Remote surface acceptors and hole mobility in a diamond channel

PROBLEM

A hole channel lies at the surface of diamond. A spacer of h-BN separates it from a sheet of singly charged acceptors, which have taken their electrons from the diamond. Find the hole mobility that these acceptors alone would allow.

Given data

• Spacer thickness: d = 5 nm.
• Hole sheet density: p = 10¹³ cm⁻².
• Transfer doping: each charged acceptor supplies one hole, and no other charge is present. The acceptor sheet density is therefore N = p.
• Static dielectric constant of diamond: ε_s = 5.7 (compiled value at 300 K, Ioffe Institute). The model uses it unchanged at zero temperature.

Assumed model parameters

• Effective hole mass: m = 0.5 m₀, where m₀ is the free-electron mass.
• Dielectric constant of the spacer: ε_b = 5, taken as isotropic.

Model premises

1. The holes form a sheet of zero thickness at the diamond/h-BN interface, z = 0. They fill one parabolic, isotropic, spin-degenerate subband at zero temperature.
2. The acceptors lie at z = d inside the h-BN, which continues above them. Their lateral positions are uncorrelated.
3. Screening is linear, in the random-phase approximation. Scattering is elastic, conserves spin and follows Fermi's golden rule, with the overlap of the spin parts equal to 1.

Questions

(a) Derive the mobility for strong screening and k_F d ≫ 1, where k_F is the Fermi wave number.
(b) Evaluate it for the given channel, together with the sheet resistance.
(c) Evaluate the same model without the two limits, and compare.
(d) The hole density is halved, first by halving the doping, then by a distant back gate at fixed N. Find the mobility in each case.
(e) Find the effect of a spacer of 4.5 nm, and the spacer thickness that the law of part (a) requires for a mobility of 30000 cm²/(V s).

Conventions: SI units are used, e is the positive elementary charge, and q is a wave number in the plane of the channel. The Fourier transform of a potential energy is U(q) = ∫ U(r) exp(−iq·r) d²r, with the unit J m².

SOLUTION

(a) Derivation of the mobility law

Step 1. The potential of one acceptor before the holes respond

For a charge −e at height d, each Fourier component of the electrostatic potential obeys Laplace's equation away from the charge. It has the form

z < 0: φ = A exp(qz)
0 < z < d: φ = B exp(qz) + C exp(−qz)
z > d: φ = F exp(−q(z − d))

At the interface z = 0, continuity of the potential and of the normal displacement gives

A = B + C
ε_s A = ε_b (B − C)

These two equations combine to B = A (ε_s + ε_b)/(2ε_b).

At z = d the potential is continuous, and the displacement jumps by the acceptor charge:

F = B exp(qd) + C exp(−qd)
ε₀ ε_b q [F + B exp(qd) − C exp(−qd)] = −e

Inserting F into the last line gives 2ε₀ ε_b q B exp(qd) = −e. The potential at the channel is therefore

A = −e exp(−qd) / [ε₀ (ε_s + ε_b) q]

A hole has charge +e, so its potential energy is

U_ext(q) = −e² exp(−qd) / [ε₀ (ε_s + ε_b) q]

The minus sign means attraction. The factor exp(−qd) shows that the spacer suppresses the short-wavelength part of the disorder.

Step 2. Screening by the holes

A parabolic subband with two spin states has the density of states

D = m/(πħ²)

per unit area and energy. At zero temperature, the static response of such a two-dimensional gas is δp = −D U for q ≤ 2k_F. Elastic scattering between two states on the Fermi circle has q ≤ 2k_F, so this response covers every event that is needed.

The induced charge e δp sits at z = 0. Setting d = 0 in the result of step 1 and replacing −e by e δp gives its contribution to the hole energy:

U_ind = e² δp / [ε₀ (ε_s + ε_b) q] = −(q_s/q) U

with the screening wave number

q_s = e² D / [ε₀ (ε_s + ε_b)]

The total energy is U = U_ext + U_ind. Solving for U gives

U(q) = −e² exp(−qd) / [ε₀ (ε_s + ε_b)(q + q_s)]

or, with the definition of q_s,

U(q) = −(1/D) exp(−qd) / (1 + q/q_s)

For strong screening, q ≪ q_s, this becomes

U(q) = −(πħ²/m) exp(−qd)

Both dielectric constants have cancelled. A more polarizable surrounding weakens the acceptor potential and the screening potential by the same factor.

Step 3. The momentum relaxation rate

For uncorrelated acceptors the scattering rates add. An area S contains NS acceptors, and each contributes a squared matrix element |U(q)|²/S². The golden rule, summed over final states of the same spin and weighted with the loss of forward momentum, gives

1/τ = (2π/ħ) N ∫ d²k′/(2π)² |U(q)|² (1 − cos θ) δ(E − E′)

Here θ is the scattering angle, and q = 2k_F sin(θ/2). The density of final states of one spin is m/(2πħ²), half of D. The energy integral then leaves

1/τ = [N m/(2πħ³)] ∫₀^{2π} |U(q)|² (1 − cos θ) dθ

Insert U(q) from step 2, write u = θ/2, and define two dimensionless numbers:

a = k_F d
c = 2k_F/q_s

With 1 − cos θ = 2 sin²u and dθ = 2 du, the rate is

1/τ = [πħN/(2m)] J
J = 8 ∫₀^{π/2} sin²u exp(−4a sin u) / (1 + c sin u)² du

For elastic scattering in an isotropic parabolic band at zero temperature, the Boltzmann equation gives μ = eτ/m. Hence

μ = 2e/(πħNJ)

The mass cancels between the scattering rate and the acceleration. It remains in μ through c, that is, through the strength of screening.

Step 4. The limit of a distant acceptor sheet

For a ≫ 1 the exponential restricts the integral to small u. There sin u may be replaced by u, and the upper limit may be moved to infinity. In the strong-screening limit c sin u is dropped as well:

J → 8 ∫₀^∞ u² exp(−4au) du = 8 · 2/(4a)³ = 1/(4a³)

The mobility becomes

μ = 8e k_F³ d³/(πħN)

The two spin states fill the Fermi circle according to p = 2πk_F²/(2π)², so k_F = √(2πp). Inserting this gives the remote-acceptor mobility law:

μ = 16 √(2π) e p^(3/2) d³ / (ħN)

For transfer doping with N = p it reduces to

μ = 16 √(2π) (e/ħ) p^(1/2) d³

Unit check: e/ħ has the unit C/(J s) = 1/(V s). The product p^(1/2) d³ has the unit m⁻¹ · m³ = m². The result is in m²/(V s), as required.

The powers have a direct reading. In the limit just taken, the weight of wave number q in the rate is q² exp(−2qd), whose mean wave number is 3/(2d). A thicker spacer therefore confines scattering to smaller wave numbers. A larger k_F turns the same momentum transfer into a smaller angle. These two effects enter together as (k_F d)³.

(b) Numbers for the given channel

The hole density in SI units is p = 1.00 × 10¹⁷ m⁻². The Fermi wave number is

k_F = √(2πp) = 7.93 × 10⁸ m⁻¹ = 0.793 nm⁻¹

and the distance parameter is

a = k_F d = 0.793 nm⁻¹ × 5 nm = 3.96

The factors of the mobility law are

16 √(2π) = 40.11
e/ħ = 1.519 × 10¹⁵ 1/(V s)
p^(1/2) = 3.162 × 10⁸ m⁻¹
d³ = 1.250 × 10⁻²⁵ m³

Their product is

μ = 2.41 m²/(V s) = 2.41 × 10⁴ cm²/(V s)

The sheet resistance that belongs to this mobility is

R_sh = 1/(e p μ) = 25.9 Ω per square

For N = p, the sheet resistance varies as p^(−3/2) d^(−3): one half power of the density comes from the mobility, and one full power comes from the number of carriers.

The density of states and the Fermi energy of the model are

D = m/(πħ²) = 2.09 × 10¹⁴ eV⁻¹ cm⁻²
E_F = p/D = 47.9 meV

The zero-temperature premise requires k_B T ≪ E_F. Expressed as a temperature, E_F/k_B is 556 K. The mobility above is thus the low-temperature limit of the model.

(c) The model without the two limits

The screening wave number follows from the assumed mass and the two dielectric constants:

q_s = e² D/[ε₀(ε_s + ε_b)] = 3.53 nm⁻¹

It gives

q_s d = 17.7
c = 2k_F/q_s = 0.449

The mean wave number from part (a) is 3/(2d) = 0.300 nm⁻¹. Its ratio to q_s is 0.0849, which measures how far the channel is from perfect screening.

To compare with the law, define the correction factor

G = 4a³ J

The mobility of the full integral is then μ_full = μ/G. Numerical integration of J from step 3 gives

G = 0.8749
μ_full = 2.75 × 10⁴ cm²/(V s)

An expansion separates the two causes. With s = sin u the integral becomes

J = 8 ∫₀¹ s² exp(−4as) / [√(1 − s²) (1 + cs)²] ds

For large a at fixed c, use

1/√(1 − s²) = 1 + s²/2 + …
1/(1 + cs)² = 1 − 2cs + 3c²s² − …

and integrate term by term. Since c/a = 2/(q_s d), the result through second order in 1/a is

G = 1 − 3/(q_s d) + 9/(q_s d)² + 3/(8a²) + …

The individual contributions are:

• First-order screening: −3/(q_s d) = −0.170
• Second-order screening: 9/(q_s d)² = 0.0289
• Finite scattering angle: 3/(8a²) = 0.0239

Their sum with 1 is G = 0.8829, to be compared with the integral value 0.8749.

The signs have a simple meaning. The factor 1/(1 + cs)² is smaller than 1, so the screened potential at finite q is weaker than the strong-screening form. This lowers the rate and raises the mobility. The finite-angle term has the opposite effect. For the present parameters the screening terms prevail, G is smaller than 1, and the full integral gives a higher mobility than the law.

(d) Halving the hole density in two ways

Case 1: halved transfer doping. Both p and N fall by a factor of 2. The law gives a mobility ratio of 2^(−1/2) = 0.707.

Case 2: a back gate. The acceptor density N stays fixed while p falls by a factor of 2. Positive gate charge of density N − p restores neutrality. The gate is taken to be so distant that its image charges are left out of the model. The law now gives a ratio of 2^(−3/2) = 0.354.

The full integral is evaluated again with the smaller k_F. Because D does not depend on p, q_s is unchanged. All mobilities below are in cm²/(V s).

Initial channel
p = 10¹³ cm⁻², N = 1.00 × 10¹³ cm⁻²
Law: 2.41 × 10⁴; full integral: 2.75 × 10⁴

Case 1, halved doping
p = 5.00 × 10¹² cm⁻², N = 5.00 × 10¹² cm⁻²
Law: 1.70 × 10⁴; full integral: 1.89 × 10⁴

Case 2, back gate
p = 5.00 × 10¹² cm⁻², N = 1.00 × 10¹³ cm⁻²
Law: 8520; full integral: 9450

The two final channels contain the same number of holes. Case 2 has twice as many scatterers, so its mobility is half that of case 1, in the law and in the full integral alike.

The average density exponent between the initial and final channels is ln(μ_initial/μ_final)/ln 2. The full integral gives 0.542 for case 1 and 1.54 for case 2. The corresponding exponents of the law are 1/2 and 3/2. A density sweep must therefore state whether the acceptor charge changes with the hole density.

How does the mobility fall with the hole density when the acceptor charge falls too, and how when it stays fixed? The law and the full integral are plotted for both cases on logarithmic axes, with d = 5 nm and, for the back gate, N = 1.00 × 10¹³ cm⁻². From the common initial channel at the right edge, the back-gate curves fall more steeply than the doping curves, and in both cases the full integral lies above the law.

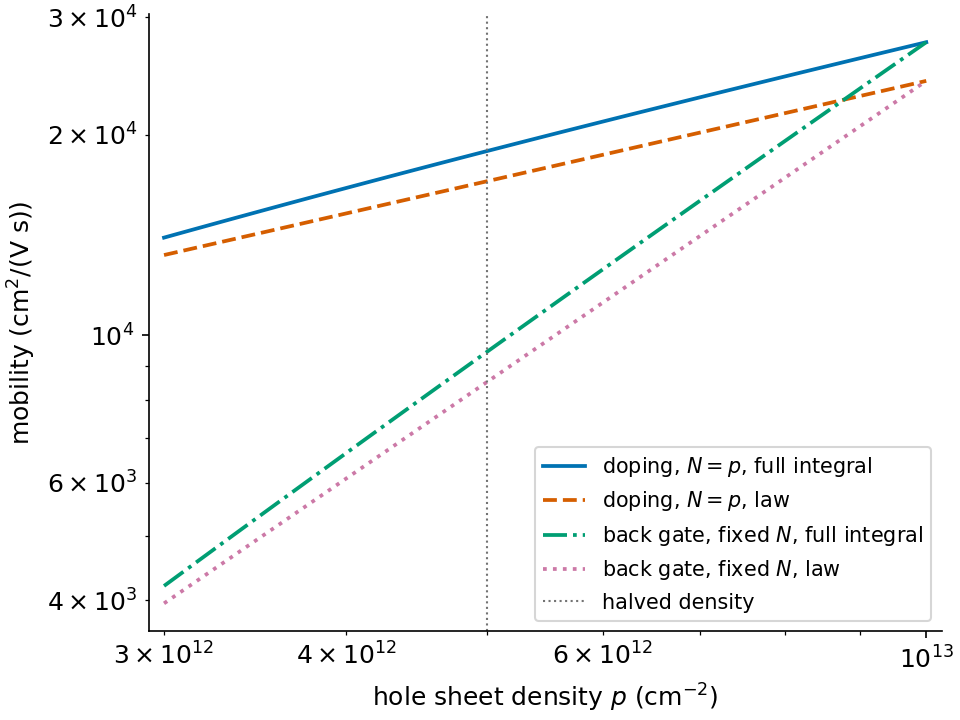

(e) Spacer thickness

At fixed p and N the law gives μ ∝ d³. For a spacer of 4.5 nm instead of 5 nm,

μ_thin/μ = (4.5 nm / 5 nm)³ = 0.729
μ_thin = 1.76 × 10⁴ cm²/(V s)

The relative change of mobility is three times the relative change of thickness when that change is small, because dμ/μ = 3 dd/d.

For a target mobility μ_t, solve the transfer-doping law for the spacer thickness:

d_t = {μ_t ħ / [16 √(2π) e p^(1/2)]}^(1/3)

With μ_t = 30000 cm²/(V s) = 3 m²/(V s), this gives

d_t = 5.38 nm

At this thickness k_F d_t = 4.26, and the full integral yields 3.41 × 10⁴ cm²/(V s). This exceeds the target, so the thickness from the law meets the requirement within the model.

RESULT

For one spin-degenerate hole subband at zero temperature, with uncorrelated remote acceptors, strong screening and k_F d ≫ 1,

μ = 16 √(2π) e p^(3/2) d³/(ħN)

With N = p, the model channel behind 5 nm of h-BN has an acceptor-limited mobility of 2.41 × 10⁴ cm²/(V s) from the law and 2.75 × 10⁴ cm²/(V s) from the full integral.